\section*{Halide window for selective growth: does HCl leave the surface energy alone?}

\subsection*{Balance of the flat crystal}

Reaction, written in the etching direction:
\begin{equation}
\mathrm{GaAs(s)+HCl \rightleftharpoons GaCl+\tfrac14 As_4+\tfrac12 H_2}.
\label{eq:reaction}
\end{equation}

Premises for the gas and the crystal:
\begin{itemize}
\item The gases are ideal. Temperature $T$ is uniform.
\item The pressures of GaCl, As$_4$ and H$_2$ are held fixed. The HCl pressure $P$ is the control variable.
\item The crystal is stoichiometric, unstrained and incompressible, with volume $V$ per formula unit.
\end{itemize}

Convention: each pressure in the equilibrium constant $K$ is divided by the standard pressure $p^\circ$, so $K$ is a pure number. The flat crystal neither grows nor etches at
\begin{equation}
P_0=\frac{p^\circ}{K}\,
\frac{p_{\mathrm{GaCl}}}{p^\circ}
\left(\frac{p_{\mathrm{As_4}}}{p^\circ}\right)^{1/4}
\left(\frac{p_{\mathrm{H_2}}}{p^\circ}\right)^{1/2}.
\label{eq:P0}
\end{equation}

Growth runs reaction \eqref{eq:reaction} backwards and releases one HCl per formula unit. The free energy gained per formula unit added to the flat crystal is therefore
\begin{equation}
\Delta\mu=k_BT\,x,\qquad x=\ln\frac{P_0}{P}.
\label{eq:drive}
\end{equation}
For $P<P_0$ the flat crystal grows. For $P>P_0$ it etches.

\subsection*{Balance of a nucleus on the mask}

Model: the nucleus is a spherical cap with radius of curvature $R$ and contact angle $\beta$, measured through the crystal. Its surface free energy against the gas is $g$ per area, the same in all directions. The mask has energies $\sigma_{mg}$ against the gas and $\sigma_{mc}$ against the crystal. Young's condition reads
\begin{equation}
\sigma_{mg}=\sigma_{mc}+g\cos\beta .
\end{equation}

Write $c=\cos\beta$. The cap has volume
\begin{equation}
\Omega=\frac{\pi R^3}{3}\,(2-3c+c^3).
\label{eq:vol}
\end{equation}
Its curved area is $2\pi R^2(1-c)$ and its base area is $\pi R^2(1-c^2)$. Each unit of base area replaces mask--gas surface by mask--crystal interface, at a cost $\sigma_{mc}-\sigma_{mg}=-gc$. The total surface cost is
\begin{equation}
E=2\pi R^2(1-c)\,g-\pi R^2(1-c^2)\,gc=\pi R^2 g\,(2-3c+c^3).
\label{eq:surf}
\end{equation}

The free energy of the nucleus at fixed gas composition is $G=-k_BT\,x\,\Omega/V+E$. Differentiate at fixed $\beta$:
\begin{equation}
\frac{dG}{dR}=\pi R^2(2-3c+c^3)\left(\frac{2g}{R}-\frac{k_BT\,x}{V}\right).
\label{eq:dG}
\end{equation}
The angle factor is positive for $\beta>0$. It does not affect the sign of the bracket, so the mask drops out of the threshold once $R$ is the radius of curvature.

A nucleus with $R=r$ lowers its free energy by shrinking when
\begin{equation}
k_BT\,x<\frac{2gV}{r}.
\label{eq:criterion}
\end{equation}

If $g$ is a constant $g_c$, criterion \eqref{eq:criterion} gives dissolution for $P>P_c$ with
\begin{equation}
P_c=P_0e^{-\lambda},\qquad \lambda=\frac{2g_cV}{rk_BT}.
\label{eq:simple}
\end{equation}
The selective window is $P_c<P<P_0$: nuclei of radius $r$ dissolve while the flat crystal grows.

\subsection*{Where the assumption enters}

The step from \eqref{eq:criterion} to \eqref{eq:simple} treats $g$ as independent of $P$. The assumption is that HCl acts on the bulk balance but leaves the surface unchanged.

Drop it as follows. Let chlorine from HCl occupy surface sites. The surface free energy then depends on the same pressure that sets the driving force, and \eqref{eq:criterion} becomes an implicit equation for $P$.

The upper edge does not move. A flat crystal has $1/r=0$, so $g$ is absent from its balance and $P_0$ stays as in \eqref{eq:P0}. The whole correction falls on the lower edge.

\subsection*{Surface energy under HCl}

Adsorption reaction, with $*$ an empty site:
\begin{equation}
\mathrm{HCl}+*\rightleftharpoons \mathrm{Cl}^{*}+\tfrac12\mathrm{H_2}.
\end{equation}

Premises for the layer:
\begin{itemize}
\item There are $N$ equivalent sites per area of free crystal surface. Each holds at most one Cl.
\item Adsorbed atoms do not interact.
\item Apart from chlorine, the surface composition is fixed. The clean surface free energy is $g_c$.
\item The layer is in equilibrium with the gas. It adds no crystal volume.
\end{itemize}

At fixed $T$ and H$_2$ pressure, a filled site has statistical weight $bP$ relative to an empty one, with $b$ constant. An area $A$ has the grand partition function $(1+bP)^{NA}$. Taking $-k_BT$ times its logarithm, per area, gives
\begin{equation}
g(P)=g_c-Nk_BT\ln(1+bP).
\label{eq:gP}
\end{equation}

The coverage is
\begin{equation}
\theta(P)=\frac{bP}{1+bP},
\end{equation}
and \eqref{eq:gP} obeys the Gibbs adsorption equation in the form
\begin{equation}
\frac{dg}{d\ln P}=-Nk_BT\,\theta .
\label{eq:gibbs}
\end{equation}
Adsorption lowers $g$. It thereby weakens the capillary term that makes a nucleus less stable than the flat crystal.

The cap derivation survives this change. At each fixed gas composition $g$ is a constant, so \eqref{eq:dG} applies with $g=g(P)$. The mask energies and $\beta$ may also depend on $P$. The premise is that a cap with $\beta>0$ exists at the pressure considered.

\subsection*{Corrected threshold}

Define two pure numbers:
\begin{equation}
\nu=\frac{2VN}{r},\qquad s=bP_0=\frac{\theta_0}{1-\theta_0},
\end{equation}
where $\theta_0$ is the coverage at $P_0$. Insert \eqref{eq:gP} in the equality case of \eqref{eq:criterion}:
\begin{equation}
x_r=\lambda-\nu\ln\!\left(1+s\,e^{-x_r}\right).
\label{eq:implicit}
\end{equation}

\textbf{One root.} Put
\begin{equation}
F(x)=x-\lambda+\nu\ln(1+s\,e^{-x}),\qquad F'(x)=1-\nu\,\theta .
\end{equation}
For $\nu<1$ the slope is positive, because $\theta<1$. $F$ runs from $-\infty$ to $+\infty$ and has one zero. The nucleus dissolves for $F<0$, which means $x<x_r$, or $P>P_r$ with $P_r=P_0e^{-x_r}$.

\textbf{Window open.} $x_r>0$ requires $F(0)<0$, which is $g(P_0)>0$.

\textbf{First correction.} Expand in $\nu$ at fixed $\lambda$ and $s$. At zeroth order $x_r=\lambda$. Put this value in the logarithm:
\begin{equation}
x_r=\lambda-\nu L+O(\nu^2),\qquad L=\ln(1+s\,e^{-\lambda})=\ln(1+bP_c).
\label{eq:first}
\end{equation}
The first-order exponent gives the lower edge
\begin{equation}
P_1=P_c\,(1+bP_c)^{\nu}.
\label{eq:P1}
\end{equation}
Since $\nu$ and $L$ are positive, the lower edge rises and the window narrows.

\textbf{Next term.} Put $x=\lambda-\nu L$ in the logarithm. Its derivative with respect to $x$ is $-\theta$, so
\begin{equation}
x_r=\lambda-\nu L\,(1+\nu\theta_c)+O(\nu^3),\qquad \theta_c=\theta(P_c).
\label{eq:second}
\end{equation}
The second term is smaller than the first by the factor $\nu\theta_c$.

\textbf{Relative size.} Divide the first correction by $\lambda$:
\begin{equation}
\frac{\nu L}{\lambda}=\frac{Nk_BT}{g_c}\,\ln(1+bP_c).
\label{eq:relative}
\end{equation}
The explicit radius cancels. Radius survives through $P_c$, which tends to $P_0$ as $r\to\infty$. The relative correction then tends to $(Nk_BT/g_c)\ln(1+s)$. A large nucleus has a narrow window, but the fraction of that window lost to adsorption does not vanish.

\subsection*{Size for the nuclei on SiN}

Conditions: $T=$ 1023.15 K, which is 750 $^\circ$C, and $r=$ 20 nm. Gas pressures: GaCl 100 Pa, As$_4$ 100 Pa, H$_2$ 100000 Pa. Standard pressure: 100000 Pa.

Assumed model parameters:
\begin{itemize}
\item equilibrium constant $K=$ 0.5;
\item volume per formula unit $V=$ 0.045 nm$^3$;
\item clean surface free energy $g_c=$ 0.5 J/m$^2$;
\item site density $N=$ 6 nm$^{-2}$;
\item chlorine coverage $\theta_0=$ 0.5 at $P_0$.
\end{itemize}
The numbers below belong to this model crystal with the stoichiometry of GaAs.

\textbf{Without adsorption.} Equation \eqref{eq:P0} gives $P_0=$ 35.6 Pa. The capillary exponent is $\lambda=$ 0.159. The lower edge is $P_c=$ 30.3 Pa and the window is 5.24 Pa wide.

\textbf{With adsorption.} The expansion parameter is $\nu=$ 0.0270. The energy scale of the layer is $Nk_BT=$ 0.0848 J/m$^2$. At $P_c$ the coverage is 0.460, and the surface free energy has fallen from $g_c$ to 0.448 J/m$^2$.

The first correction to the exponent is $-\nu L=$ −0.0167. It removes 10.5 \% of $\lambda$ and leaves 0.1426. The numerical root of \eqref{eq:implicit} is $x_r=$ 0.1424. The second term in \eqref{eq:second} amounts to 1.24 \% of the first correction.

The root puts the lower edge at $P_r=$ 30.8 Pa. The window is now 4.72 Pa wide, a loss of 9.85 \%.

\textbf{What the loss means.} Between $P_c$ and $P_r$ lies a strip 0.516 Pa wide. There the constant-$g$ formula predicts dissolution of the nuclei, while the corrected criterion predicts growth.

The same error can be stated as a radius. Hold the pressure at $P_c$. Setting the bracket of \eqref{eq:dG} to zero with $g=g(P_c)$ gives the critical radius
\begin{equation}
r_*=\frac{2g(P_c)V}{k_BT\,\lambda}=r\,\frac{g(P_c)}{g_c}.
\label{eq:rstar}
\end{equation}
No expansion in $\nu$ is needed here, since the pressure is fixed. The result is $r_*=$ 17.9 nm. Caps below this radius dissolve at $P_c$. Caps between $r_*$ and $r$ grow, although the constant-$g$ formula assigns them to the dissolving side.

\subsection*{Dependence on coverage}

Two further assumed coverages, 0.1 and 0.9, show how the correction depends on $\theta_0$. All other inputs stay fixed. The first row has no adsorption.

\begin{center}
\begin{tabular}{ccccc}
$\theta_0$ & exponent, \eqref{eq:first} & root of \eqref{eq:implicit} & lower edge (Pa) & width (Pa)\\
\hline
0 & 0.1593 & 0.1593 & 30.3 & 5.24\\
0.1 & 0.1568 & 0.1568 & 30.4 & 5.16\\
0.5 & 0.1426 & 0.1424 & 30.8 & 4.72\\
0.9 & 0.1009 & 0.09952 & 32.2 & 3.37
\end{tabular}
\end{center}

The correction grows with $s=\theta_0/(1-\theta_0)$ through a logarithm. It is therefore not proportional to coverage: filling the last empty sites lowers $g$ further even though $\theta$ is close to one.

The step from criterion \eqref{eq:criterion} to the corrected threshold \eqref{eq:implicit} is illustrated by plotting the edges of the window against $r$, without adsorption and for $\theta_0=$ 0.5 and 0.9, at $T=$ 1023.15 K with the gas pressures and the other model parameters held fixed. At each radius the selective window lies between a lower-edge curve and the line $P_0$, and adsorption narrows it from below. As $r$ grows, all three lower edges approach $P_0$, which does not move.

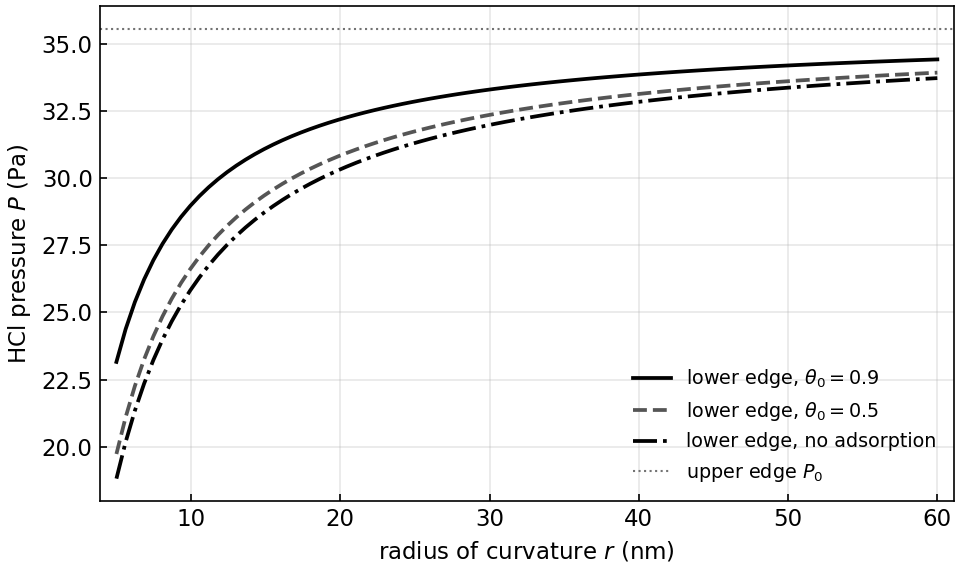

\subsection*{Which surface energy goes into the formula?}

The correction above starts from the clean value $g_c$. Suppose instead that the surface free energy is given for a flat face in the gas at $P_0$:
\begin{equation}
g_0=g(P_0)=g_c-Nk_BT\ln(1+s),\qquad \lambda_0=\frac{2g_0V}{rk_BT}.
\end{equation}

Equation \eqref{eq:implicit} becomes
\begin{equation}
x_r=\lambda_0+\nu\left[\ln(1+s)-\ln(1+s\,e^{-x_r})\right].
\end{equation}
For small $x_r$ the bracket is $\theta_0x_r$ to first order. Hence
\begin{equation}
x_r\simeq\frac{\lambda_0}{1-\nu\theta_0}\simeq\lambda_0\,(1+\nu\theta_0).
\label{eq:reference}
\end{equation}

The sign has reversed. At the lower edge there is less HCl than at $P_0$, so less chlorine is adsorbed and $g$ lies above $g_0$. The window is slightly wider than $g_0$ alone predicts.

In the model, $g_0=$ 0.441 J/m$^2$ and $\lambda_0=$ 0.1406. The remaining relative correction is $\nu\theta_0=$ 1.35 \%, against 10.5 \% when the clean value is used. The larger part of the correction thus comes from the difference between a clean and a chlorine-covered face. The smaller part comes from the change of coverage across the window.

\subsection*{Worked problem}

\textbf{Problem.} Halve the radius of curvature and keep all other inputs. Find the corrected exponent and the relative size of the first correction.

\textbf{Solution.} Both $\lambda$ and $\nu$ double. The first-order exponent is
\begin{equation}
x_r\simeq2\lambda-2\nu\ln(1+s\,e^{-2\lambda}).
\end{equation}
With $r/2=$ 10 nm this is 0.2890, and the numerical root is 0.2884. The correction removes 9.26 \% of the uncorrected exponent, compared with 10.5 \% at the full radius. The fraction falls because the lower edge moves to a smaller HCl pressure, where the coverage is smaller.

\subsection*{Summary}

\begin{itemize}
\item The constant-$g$ window is $P_0e^{-\lambda}<P<P_0$.
\item Chlorine adsorption leaves $P_0$ in place and raises the lower edge relative to the clean-surface formula.
\item The first correction to the exponent is $-(2VN/r)\ln(1+bP_c)$.
\item Using $g(P_0)$ in place of $g_c$ leaves a relative correction $+2VN\theta_0/r$ at first order.
\item For the assumed half-filled layer, the clean-surface formula overstates the width of the window by 10.9 \% of the corrected width.
\end{itemize}